# Fixed or relaxed cell for a dislocation loop

Removing a disc of atoms from aluminium leaves a dislocation loop. In a periodic simulation cell, the loop also feels its own copies, which adds an image energy $E$ to that of an isolated loop. Should the cell keep its shape or relax to zero mean stress? The better choice here is the one with the smaller $|E|$, if no correction is applied. Linear isotropic elasticity gives both energies, to leading order in loop size, for a cubic cell 15 lattice constants wide.

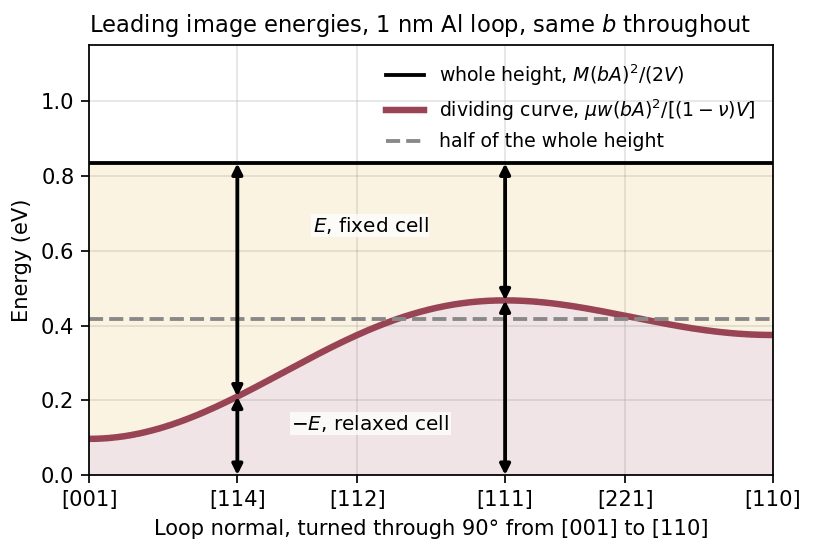

**The total height.** A loop of area $A$ and Burgers vector length $b$, directed along its normal, tries to strain the cell by $bA/V$ along that normal, where $V$ is the cell volume. Preventing this costs $M(bA)^2/(2V)$, with $M$ the modulus for uniaxial strain. In an isotropic medium $M$ has no preferred direction, so the black line is flat.

**The division.** The copies also produce a strain that varies through the cell, and this lowers the energy by the height of the red curve. A relaxed cell keeps only this lowering, so its $E$ is negative. A fixed cell pays the full black height as well, and its $E$ is positive.

**The shape.** The copies form a cubic array. The energy is quadratic in the products $n_in_j$ of the normal's components, and cubic symmetry then leaves only a constant plus a multiple of $S=\sum_i n_i^4$. This sum is $1$ for [001], $1/3$ for [111] and $1/2$ for [110]. The curve must therefore end a quarter of the way down from its [111] height to its [001] height: $0.47-0.37/4\approx0.38$ eV. Check this at the right edge.

**The choice.** Where red runs below the dashed line, relax the cell; where it runs above, fix it. At [114] the two arrows differ about threefold. At [221] the margin is comparable to the 0.02 eV by which finite loop size shifts the [111] energies, so neither cell clearly wins.

For a real loop this small, the energies can be off by tens of percent, which would move the crossings.